# How high is a barrier that was never crossed?

An oxygen vacancy sits in a simulated oxide, the run ends, and the vacancy has not hopped. This guide turns that empty record into an upper bound on the hop rate and a lower bound on the migration barrier. At each **Predict** line, cover what follows, write down your answer, and then read on.

## Premises and notation

1. **Poisson events.** Hops out of the occupied site occur at a constant rate $k$. A short interval $\Delta t$ contains at least one hop with probability $k\,\Delta t+o(\Delta t)$, and disjoint intervals are independent.
2. **Complete record.** Every hop in the observed time is registered. The total observed time is $t>0$, and the number of registered hops is zero.
3. **Known prefactor.** The rate obeys $k=\nu\,e^{-E/k_BT}$ with a known prefactor $\nu$, a barrier $E$ and a constant temperature $T$.

Here $k$ is the rate and $k_B$ is Boltzmann's constant. The logarithm $\ln$ is natural. The confidence level is 95 percent, so the tolerated probability of a false claim is $1/20$.

## Step 1: the probability of an empty record

**Predict.** Cut the time $t$ into $m$ equal slices. What is the probability that all of them are empty?

One slice is empty with probability $1-kt/m+r_m$, where premise 1 gives $m\,r_m\to0$ as $m\to\infty$. The slices are independent, so their probabilities multiply:

$$P_0(t)=\left(1-\frac{kt}{m}+r_m\right)^m .$$

This holds for every $m$, so the limit $m\to\infty$ may be taken. Write $u_m=-kt/m+r_m$. Then $m\,u_m\to-kt$ and $m\,u_m^2\to0$. Because $\ln(1+u)=u+O(u^2)$ for small $u$,

$$\ln P_0(t)=\lim_{m\to\infty}m\ln(1+u_m)=-kt .$$

The probability of an empty record is therefore

$$\boxed{P_0(t)=e^{-kt}}$$

## Step 2: why the total time is what counts

Suppose the record consists of several independent runs of lengths $t_1,t_2,\dots,t_M$, all with the same rate $k$ and all included in the count.

**Predict.** Does the probability that every run is empty depend on how the time is divided among the runs?

Independence gives a product:

$$\prod_{i=1}^{M}e^{-kt_i}=e^{-k(t_1+\dots+t_M)}=e^{-kt},\qquad t=\sum_{i=1}^{M}t_i .$$

The individual lengths enter through their sum alone. The same product applies to several vacancies in one cell if they hop independently and at the same rate. From here on, $t$ denotes this sum.

## Step 3: from the empty record to a rate bound

A large rate makes an empty record improbable. The bound is placed at the rate for which that probability has fallen to $1/20$.

**Predict.** Solve $e^{-kt}=1/20$ for $k$.

Taking logarithms gives $-kt=-\ln 20$, so the critical rate is

$$k_*=\frac{\ln 20}{t}.$$

Numerically, $\ln 20$ is 2.996. It lies below 3 by 0.14 percent of 3, which gives the short form $k_*\approx 3/t$.

Now adopt a rule: *if the record is empty, claim that $k<k_*$; otherwise make no claim.*

**Predict.** For a given true rate $k$, how often does this rule produce a false claim?

There are two cases.

- If $k<k_*$, the claim is true whenever it is made. The probability of a false claim is zero.
- If $k\ge k_*$, the claim is false whenever it is made, and it is made when the record is empty. This has probability $e^{-kt}\le e^{-k_*t}=1/20$, because $e^{-kt}$ decreases with $k$.

Whatever the true rate, the rule makes a false claim with probability at most $1/20$. This is the meaning of the statement

$$\boxed{k<\frac{\ln 20}{t}\quad\text{at the stated confidence}}$$

The probability refers to repetitions of the whole procedure at a fixed $k$. It is not a probability distribution for $k$, since no prior distribution of rates was among the premises.

## Step 4: may the run be extended until the bound looks good?

Steps 1 to 3 treated $t$ as fixed in advance. Suppose instead that the claim is updated continuously: at each moment $s$ of a still empty record, one claims $k<\ln 20/s$, and one may stop at any moment.

**Predict.** Does this freedom raise the probability of a false claim above $1/20$?

The claim at time $s$ is false when $k\ge\ln 20/s$, that is, when

$$s\ge s_*=\frac{\ln 20}{k}.$$

Claims made before $s_*$ are true. To reach a false claim, the record must still be empty at $s_*$, and this has probability

$$e^{-ks_*}=e^{-\ln 20}=\frac{1}{20}.$$

So the whole sequence of claims contains a false one with probability at most $1/20$. Under the stated premises, the bound survives a decision to stop early or to extend the run while the record is empty.

## Step 5: from the rate to the barrier

Premise 3 links the rate to the barrier. Since $\nu>0$ and $k_BT>0$, it can be solved for $E$:

$$E=k_BT\ln\frac{\nu}{k}.$$

**Predict.** An upper bound on $k$ becomes which kind of bound on $E$?

The right-hand side decreases as $k$ increases, so the inequality reverses. The claims $k<k_*$ and $E>k_BT\ln(\nu/k_*)$ are equivalent, and they are true or false together. The confidence level carries over unchanged. Inserting $k_*=\ln 20/t$ gives

$$\boxed{E>E_*=k_BT\ln\frac{\nu t}{\ln 20}\quad\text{at the stated confidence}}$$

The argument of the logarithm is dimensionless, because $\nu$ is a rate and $t$ a time. The bound is positive when $\nu t>\ln 20$. For shorter times $E_*\le0$, and the record adds nothing to the knowledge that a barrier is positive.

## Step 6: several exits from one site

A vacancy may have several exits, with prefactors $\nu_i$ and barriers $E_i$. Let the exits be independent Poisson processes with rates $k_i=\nu_i e^{-E_i/k_BT}$. All of them stay silent with probability $\prod_i e^{-k_it}=e^{-kt}$, where $k=\sum_i k_i$. Step 3 therefore bounds the sum of the rates.

**Predict.** What follows for each separate barrier?

Every term of the sum is positive, so $k_i\le k<k_*$ for each $i$. Step 5 then applies to each exit:

$$E_i>k_BT\ln\frac{\nu_i t}{\ln 20}\qquad\text{for all } i .$$

These inequalities all follow from the single claim $k<k_*$, so they hold jointly at the same confidence.

If $z$ exits share one barrier $E$ and one prefactor $\nu_1$, the total rate is $z\nu_1e^{-E/k_BT}$. The prefactor in the boxed result is then $\nu=z\nu_1$, and the bound is higher by $k_BT\ln z$ than the one obtained with $\nu_1$.

## Step 7: what time and prefactor are worth

**Predict.** By how much does the bound rise if the empty record becomes $f$ times as long?

Subtract the two bounds:

$$k_BT\ln\frac{\nu ft}{\ln 20}-k_BT\ln\frac{\nu t}{\ln 20}=k_BT\ln f .$$

Raising the bound by an energy $\Delta$ therefore requires an empty record longer by the factor

$$f=e^{\Delta/k_BT}.$$

The prefactor enters in the same way. If all that is known is $\nu\ge\nu_{\min}$, then $E=k_BT\ln(\nu/k)\ge k_BT\ln(\nu_{\min}/k)$, and the safe bound uses $\nu_{\min}$. Lowering the prefactor by a factor of 10 lowers the bound by $k_BT\ln 10$.

## Step 8: a rate ceiling for kinetic Monte Carlo

A kinetic Monte Carlo model needs the rate at a process temperature $T'$, which may differ from $T$. Add one premise: $\nu$ and $E$ have the same values at both temperatures.

**Predict.** What does $E>E_*$ say about the rate $k'$ at $T'$?

A higher barrier means a lower rate, so

$$k'=\nu e^{-E/k_BT'}<\nu e^{-E_*/k_BT'} .$$

From Step 5, $E_*/k_BT'=(T/T')\ln(\nu t/\ln 20)$. Hence

$$k'<\nu\left(\frac{\ln 20}{\nu t}\right)^{T/T'} .$$

For $T'=T$ this returns $\ln 20/t$, as it must.

## Numerical illustration: a vacancy in HfO₂

Consider a model of an oxygen vacancy in HfO₂, watched for 20 ns at 1000 K without a hop. The total escape rate has one barrier and an assumed prefactor of 10¹³ s⁻¹. The energies below belong to this model and depend on that prefactor.

**Predict.** Estimate the rate bound from $3/t$ before reading the results.

**Rate.** The bound is $k_*=\ln 20/t$, which is 1.50 × 10⁸ s⁻¹.

**Barrier.** The thermal energy $k_BT$ is 0.0862 eV. The product $\nu t$ is 2.00 × 10⁵, and dividing it by $\ln 20$ gives 6.68 × 10⁴. The logarithm of this quotient is 11.11. Multiplying by $k_BT$ gives the result:

**The model barrier exceeds 0.957 eV at 95 percent confidence.**

**Check with a lower barrier.** Let the true barrier lie 0.1 eV below $E_*$. The expected number of hops $kt$ is then $\ln 20$ multiplied by $e^{\delta/k_BT}$, where $\delta$ is the energy difference. This makes 9.56 expected hops, and the probability of an empty record drops from $1/20$ to 7.0 × 10⁻⁵.

**Price of a better bound.** To raise the bound by 0.5 eV at the same temperature, the empty record must be longer by a factor of 331. The total time becomes 6.62 µs.

How sharply does an empty record separate low barriers from high ones? The plot shows its probability $P_0=e^{-kt}$ against the barrier $E$ for total times of 20 ns and 6.62 µs, with the temperature held at 1000 K and the prefactor at 10¹³ s⁻¹. Each curve rises from near 0 to near 1 and crosses $1/20$ at its own bound $E_*$; the longer record shifts the curve by 0.5 eV without changing its shape.

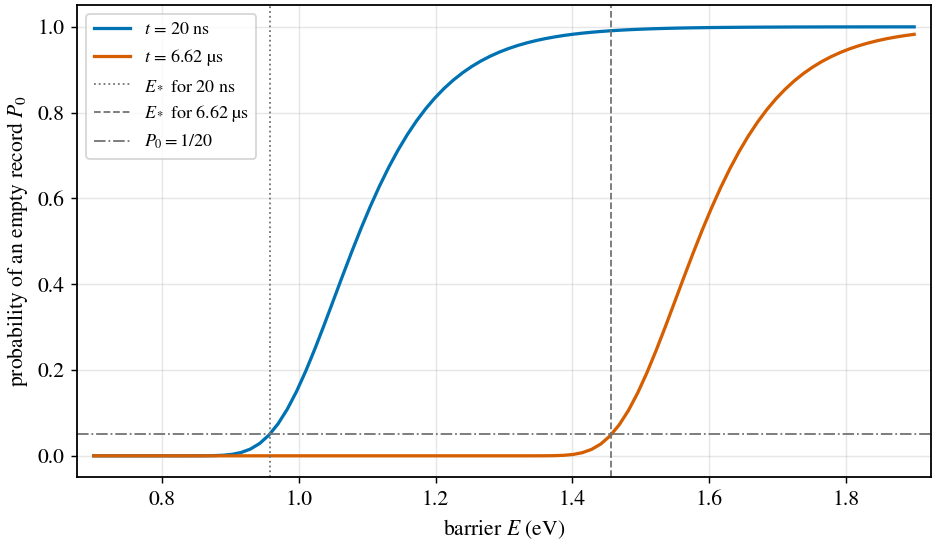

**Price of an uncertain prefactor.** If the prefactor could be 10 times smaller than assumed, the safe bound falls by 0.198 eV, to 0.759 eV.

**Ceiling at a process temperature.** At 600 K, with the same barrier and prefactor, Step 8 limits the hop rate of the model vacancy to less than 9.10 × 10⁴ s⁻¹.